# Two-channel Riemann surface and the Le Couteur–Newton relations

## Premises and conventions

An electron meets a hydrogen atom of a process plasma. Channel 1 is e⁻ + H(1s), channel 2 is e⁻ + H(n = 2), and the compound system is H⁻. The model rests on these premises.

1. Each channel has one s-wave radial function. They form a column $u=(u_1,u_2)^T$ with $u(0)=0$ and
$$-u''+V(r)\,u=K^2u,\qquad K=\mathrm{diag}(k_1,k_2).$$
2. $V$ is a real symmetric $2\times2$ matrix, independent of energy, and equals $2m/\hbar^2$ times the potential. It vanishes for $r>a$. It is piecewise continuous and may contain delta shells at $0<r\le a$.
3. The nucleus is fixed, $m$ is the electron mass and $\Delta$ is the excitation energy of channel 2. With the energy $E$ measured from the first threshold,
$$k_1^2=\frac{2mE}{\hbar^2},\qquad k_2^2=k_1^2-D^2,\qquad D^2=\frac{2m\Delta}{\hbar^2},\quad D>0.$$

An outgoing wave is $e^{ik_ir}$. The S-matrix is defined by the solution matrix which for $r>a$ has the form
$$\Psi=K^{-1/2}\left(e^{-iKr}-e^{iKr}S\right).$$

## The Jost matrix

Let $\Phi(r)$ be the $2\times2$ solution matrix with $\Phi(0)=0$ and $\Phi'(0)=1$. Its initial data do not depend on $K$, and the equation contains $k_1$ and $k_2$ through their squares. By the theorem on linear differential equations with parameters, $\Phi(r)$ is therefore entire in $k_1^2$ and $k_2^2$. It is even in $k_1$ and in $k_2$ separately, and real when both squares are real.

Define the Jost matrix, with all values taken just outside $r=a$, by
$$F_{ij}(k_1,k_2)=e^{ik_ia}\left[\Phi'_{ij}(a)-ik_i\Phi_{ij}(a)\right].$$

For $r>a$ each element of $\Phi$ is a sum $Ae^{ik_ir}+Be^{-ik_ir}$. The combination $\Phi'_{ij}-ik_i\Phi_{ij}$ equals $-2ik_iBe^{-ik_ir}$, so $B=-F_{ij}/(2ik_i)$. The combination with the opposite sign gives $A$. With $F_+=F(k_1,k_2)$ and $F_-=F(-k_1,-k_2)$,
$$\Phi=\frac{1}{2i}K^{-1}\left(e^{iKr}F_--e^{-iKr}F_+\right).$$

Multiply from the right by $-2i\,F_+^{-1}K^{1/2}$. The incoming part becomes $K^{-1/2}e^{-iKr}$, as the definition of $S$ demands, and the outgoing part gives
$$S=K^{-1/2}F_-F_+^{-1}K^{1/2}.$$

**Symmetry.** The matrix $\Phi^T\Phi'-\Phi'^T\Phi$ is constant because $V$ and $K^2$ are symmetric. A delta shell with a symmetric strength matrix leaves it unchanged too. It vanishes at $r=0$, hence everywhere. Inserting the outer form of $\Phi$ gives
$$F_+^TK^{-1}F_-=F_-^TK^{-1}F_+.$$
Multiplication by $(F_+^T)^{-1}$ from the left and by $F_+^{-1}$ from the right shows that $K^{-1}F_-F_+^{-1}$ is symmetric. Since $S=K^{1/2}(K^{-1}F_-F_+^{-1})K^{1/2}$, also $S=S^T$.

**Unitarity.** For real positive $k_1,k_2$ the matrix $\Phi$ is real, so $F_-=F_+^*$. Then $S^*=K^{-1/2}F_+F_-^{-1}K^{1/2}=S^{-1}$. With $S=S^T$ this is $S^\dagger S=1$.

## The Le Couteur–Newton relations

Let $d(k_1,k_2)=\det F(k_1,k_2)$. Row $i$ of $F$ contains $k_i$ explicitly, and everything else in it is even in both momenta. Changing the sign of $k_1$ therefore replaces the first row of $F_+$ by the first row of $F_-$ and leaves the second row alone. Changing the sign of $k_2$ does the same to the second row.

The factors $K^{\pm1/2}$ cancel in diagonal elements of $S$. With the explicit inverse of a $2\times2$ matrix,
$$S_{11}=\frac{(F_-)_{11}(F_+)_{22}-(F_-)_{12}(F_+)_{21}}{d(k_1,k_2)}.$$
The numerator is the determinant with its first row from $F_-$ and its second from $F_+$, which is $d(-k_1,k_2)$. The same step for $S_{22}$, and the product rule for determinants, give
$$\boxed{S_{11}=\frac{d(-k_1,k_2)}{d(k_1,k_2)},\quad S_{22}=\frac{d(k_1,-k_2)}{d(k_1,k_2)},\quad \det S=\frac{d(-k_1,-k_2)}{d(k_1,k_2)}.}$$

The symmetry of $S$ yields the remaining element up to its sign:
$$S_{12}^2=S_{11}S_{22}-\det S=\frac{d(-k_1,k_2)\,d(k_1,-k_2)-d(k_1,k_2)\,d(-k_1,-k_2)}{d(k_1,k_2)^2}.$$

One function $d$ thus fixes the diagonal elements and the square of the off-diagonal one.

## Unfolding the four sheets

For given nonreal $E$ the signs of $k_1$ and $k_2$ can be chosen independently. This gives four sheets, labelled by the signs of the imaginary parts. Put
$$k_1=\frac D2\left(z+\frac1z\right),\qquad k_2=\frac D2\left(z-\frac1z\right).$$
Then $k_1^2-k_2^2=D^2$ identically. Conversely $z=(k_1+k_2)/D$ and $1/z=(k_1-k_2)/D$, so each allowed pair $(k_1,k_2)$ corresponds to one $z\ne0$. Both momenta are analytic for $0<|z|<\infty$, and so is $d(z)$.

With $z=\rho e^{i\theta}$,
$$\mathrm{Im}\,k_1=\frac D2\left(\rho-\frac1\rho\right)\sin\theta,\qquad \mathrm{Im}\,k_2=\frac D2\left(\rho+\frac1\rho\right)\sin\theta.$$

The signs of these expressions locate the sheets:

| Sheet | Im k₁ | Im k₂ | Region of the z plane |
|---|---|---|---|
| I | + | + | upper half, outside the unit circle |
| II | − | + | upper half, inside the unit circle |
| III | − | − | lower half, outside the unit circle |
| IV | + | − | lower half, inside the unit circle |

Substitution shows that $z\to-1/z$ reverses $k_1$ alone, $z\to1/z$ reverses $k_2$ alone, and $z\to-z$ reverses both. The relations become
$$S_{11}=\frac{d(-1/z)}{d(z)},\qquad S_{22}=\frac{d(1/z)}{d(z)},\qquad \det S=\frac{d(-z)}{d(z)}.$$

Real energies above both thresholds have $k_1>k_2>0$, which is the ray $z>1$. Crossing it downward leads from sheet I to sheet III.

## Zeros of d and poles of S

**A simple zero of $d(z)$ with $k_1k_2\ne0$ is a pole of $S$.** At such a zero $F_+\neq0$, since a vanishing $F_+$ would give $d$ a zero of at least second order. Hence the adjugate $N$ of $F_+$ is nonzero, while $F_+N=0$. Let $n$ be a nonzero column of $N$. If $F_-n$ vanished as well, $\Phi n$ would vanish for $r>a$ and therefore everywhere, against $\Phi'(0)=1$. So $F_-N\ne0$, and $F_-F_+^{-1}=F_-N/d$ has a pole.

**A zero on sheet I is a bound state.** If $F_+n=0$ with $n\neq0$, then $u=\Phi n$ contains outgoing waves alone outside $a$, and these decay on sheet I. Multiply the wave equation by $u^\dagger$ and integrate. After one partial integration the left side is real. On the right the imaginary part is $\mathrm{Im}(k_1^2)\int u^\dagger u\,dr$, because $k_1^2$ and $k_2^2$ differ by a real number. Hence $k_1^2$ is real, and with $\mathrm{Im}\,k_1>0$ it is negative. Poles at complex energy therefore lie on sheets II, III and IV.

## Main pole and shadow pole

Multiply the off-diagonal elements of $V$ by a parameter $\varepsilon$. Conjugation with $\mathrm{diag}(1,-1)$ turns $\varepsilon$ into $-\varepsilon$ and leaves the determinant unchanged, so $d$ is even in $\varepsilon$. It is also analytic in $\varepsilon$, and at $\varepsilon=0$ it factorises:
$$d=d_1(k_1)\,d_2(k_2)+O(\varepsilon^2).$$

Let channel 2 alone have a resonance: $d_2$ has a simple zero at $k_{2p}$ with $\mathrm{Re}\,k_{2p}>0$ and $\mathrm{Im}\,k_{2p}<0$. The factor $d_2$ does not contain $k_1$, so this zero occurs at two points of the surface,
$$k_2=k_{2p},\qquad k_1=\pm k_{1p},\qquad k_{1p}=\sqrt{D^2+k_{2p}^2},\quad \mathrm{Re}\,k_{1p}>0.$$
The imaginary part of $k_{1p}^2=D^2+k_{2p}^2$ gives
$$\mathrm{Im}\,k_{1p}=\frac{\mathrm{Re}\,k_{2p}\,\mathrm{Im}\,k_{2p}}{\mathrm{Re}\,k_{1p}}<0.$$
The upper sign thus lies on sheet III, the lower sign on sheet IV. Both points have the same energy, and $z\to-1/z$ exchanges them.

Assume $d_1(\pm k_{1p})\ne0$. Since $dk_2/dz=k_1/z$, the derivative of $d$ at either point for $\varepsilon=0$ is
$$\frac{\partial d}{\partial z}=d_1(k_1)\,d_2'(k_{2p})\,\frac{k_1}{z}\neq0.$$
By the implicit function theorem each zero continues analytically in $\varepsilon^2$, and for small enough $\varepsilon$ it stays on its sheet. The zero on sheet III is the **main pole** $z_m$, reached from the scattering region through $z>1$. The zero on sheet IV is the **shadow pole** $z_s$. The coupling enters them with opposite signs of $k_1$, so their energies can separate.

The relation for $S_{11}$ shows what the shadow does. At $z=-1/z_s$ the numerator is $d(z_s)=0$. This point lies on sheet III and has the energy of the shadow pole. If $d(-1/z_s)\ne0$, then $S_{11}$ has a zero there. For $\varepsilon\to0$ this zero meets the main pole and cancels it, which leaves the uncoupled $S_{11}=d_1(-k_1)/d_1(k_1)$.

## A solvable coupling

Let the interaction be a delta shell, $V=(\lambda/a)\,\delta(r-a)$, with a real symmetric dimensionless matrix $\lambda$ and $\lambda_{11}=0$. Inside the shell $\Phi=K^{-1}\sin Kr$, and across it $\Phi'$ jumps by $(\lambda/a)\Phi(a)$. The definition of $F$ gives
$$F=1+e^{iKa}\,\frac{\lambda}{a}\,K^{-1}\sin Ka.$$

With $x_i=k_ia$ and $g(x)=e^{ix}\sin x/x$ the determinant is
$$d=1+\lambda_{22}\,g(x_2)-\lambda_{12}^2\,g(x_1)\,g(x_2).$$

**Shift of the poles.** Let $x_0$ be an uncoupled zero, so $g(x_0)=-1/\lambda_{22}$. From $g(x)=(e^{2ix}-1)/(2ix)$ one has $g'=(e^{2ix}-g)/x$, and at the zero $e^{2ix_0}=1-2ix_0/\lambda_{22}$. Hence
$$g'(x_0)=\frac{\lambda_{22}+1-2ix_0}{\lambda_{22}\,x_0}.$$
To first order in $\lambda_{12}^2$ the condition $d=0$ reads $\lambda_{22}g'(x_0)\,\delta x_2+\lambda_{12}^2g(x_1)/\lambda_{22}=0$, so
$$\delta x_2=-\frac{\lambda_{12}^2\,x_0\,g(x_1)}{\lambda_{22}(\lambda_{22}+1-2ix_0)},\qquad x_1=\pm x_{1p},\quad x_{1p}=k_{1p}a.$$

Since $g(x)-g(-x)=2i\sin^2x/x$, the main and shadow poles separate by
$$x_{2,m}-x_{2,s}=-\frac{2i\lambda_{12}^2\,x_0\sin^2x_{1p}}{x_{1p}\,\lambda_{22}(\lambda_{22}+1-2ix_0)}+O(\lambda_{12}^4).$$

**Equation for any coupling.** Write $d=0$ as $1+\mu_\sigma g(x_2)=0$ with
$$\mu_\sigma(x_2)=\lambda_{22}-\lambda_{12}^2\,g\!\left(\sigma\sqrt{(Da)^2+x_2^2}\right),\qquad\sigma=\pm1,$$
where the root has positive real part. Inserting $g$ gives $e^{2ix_2}=1-2ix_2/\mu_\sigma$. The branch that tends to $x_2=\pi$ for an impenetrable shell is
$$x_2=\pi-\frac i2\,\mathrm{Log}\!\left(1-\frac{2ix_2}{\mu_\sigma(x_2)}\right).$$
For the parameters used below, repeated insertion of the right-hand side yields the main pole for $\sigma=+1$ and the shadow pole for $\sigma=-1$.

## Numerical illustration: a model H⁻ resonance above n = 2

The Bohr levels for a fixed nucleus give $\Delta=\tfrac34\,\mathrm{Ry}=$ 10.2 eV. The shell has an assumed radius $a=$ 1 nm, an assumed strength $\lambda_{22}=$ 10 and an assumed coupling $\lambda_{12}=$ 5. The resonance energies below belong to this model. From these inputs $Da=$ 16.4.

Measured from the n = 2 threshold, a pole has the complex energy
$$\mathcal E=\frac{\hbar^2x_2^2}{2ma^2}=\mathcal E_r-\frac{i\Gamma}{2}.$$

The equation for $x_2$ gives:

| Pole | Sheet | $\mathcal E_r$ (eV) | $\Gamma$ (meV) | Re z | Im z |
|---|---|---|---|---|---|
| uncoupled, $k_1=+k_{1p}$ | III | 0.315 | 29.2 | 1.19 | −0.00477 |
| uncoupled, $k_1=-k_{1p}$ | IV | 0.315 | 29.2 | −0.840 | −0.00336 |
| main | III | 0.314 | 42.0 | 1.19 | −0.00687 |
| shadow | IV | 0.310 | 22.5 | −0.841 | −0.00263 |

The coupling broadens the main pole and narrows the shadow pole relative to their common uncoupled width.

At the real energy $\mathcal E_r$ of the main pole, the first Le Couteur–Newton relation gives $|S_{11}|=$ 0.567. By unitarity the probability of excitation from H(1s) to the n = 2 channel is $|S_{12}|^2=1-|S_{11}|^2=$ 0.679.

The excitation probability $|S_{12}|^2$ is plotted against the real energy above the n = 2 threshold for $\lambda_{12}=$ 5 and for half that coupling, with $a=$ 1 nm and $\lambda_{22}=$ 10 held fixed. For the stronger coupling it peaks close to the energy $\mathcal E_r$ of the main pole, marked by the vertical line. At half the coupling the peak is lower and narrower.

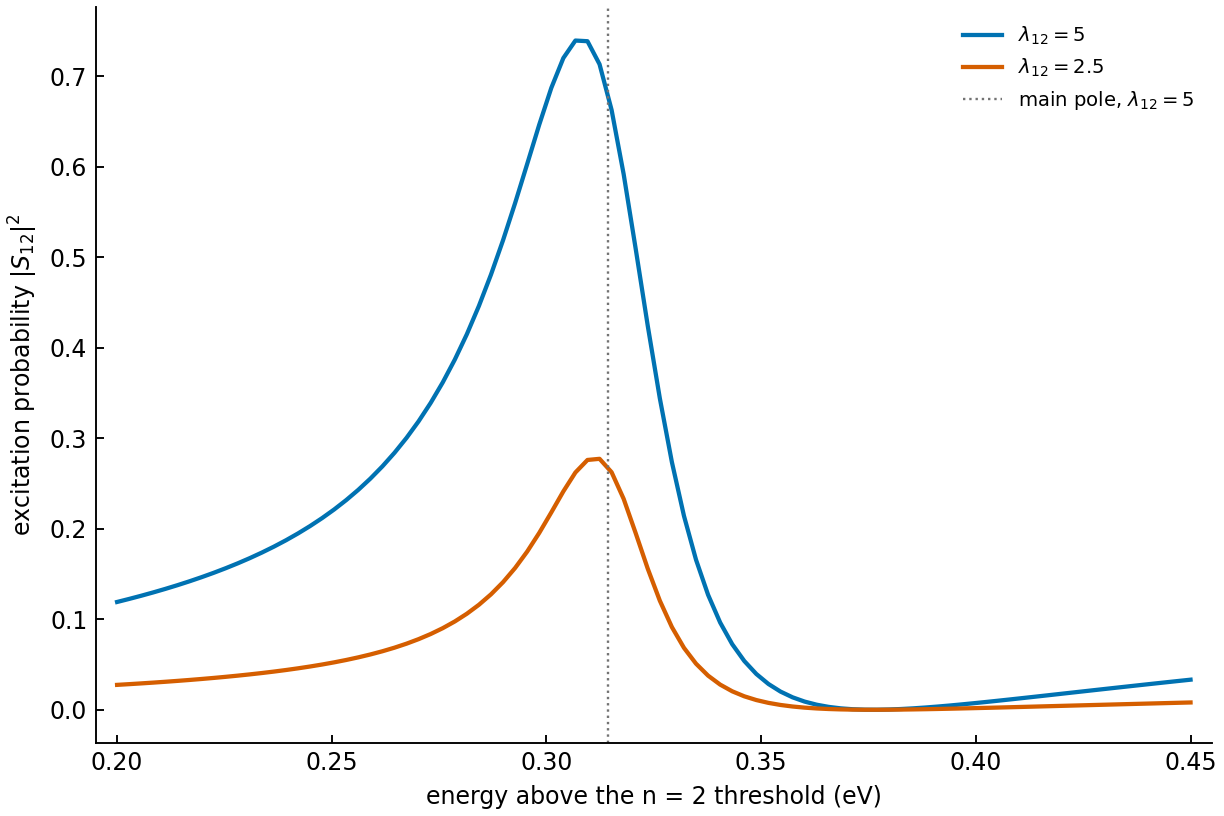

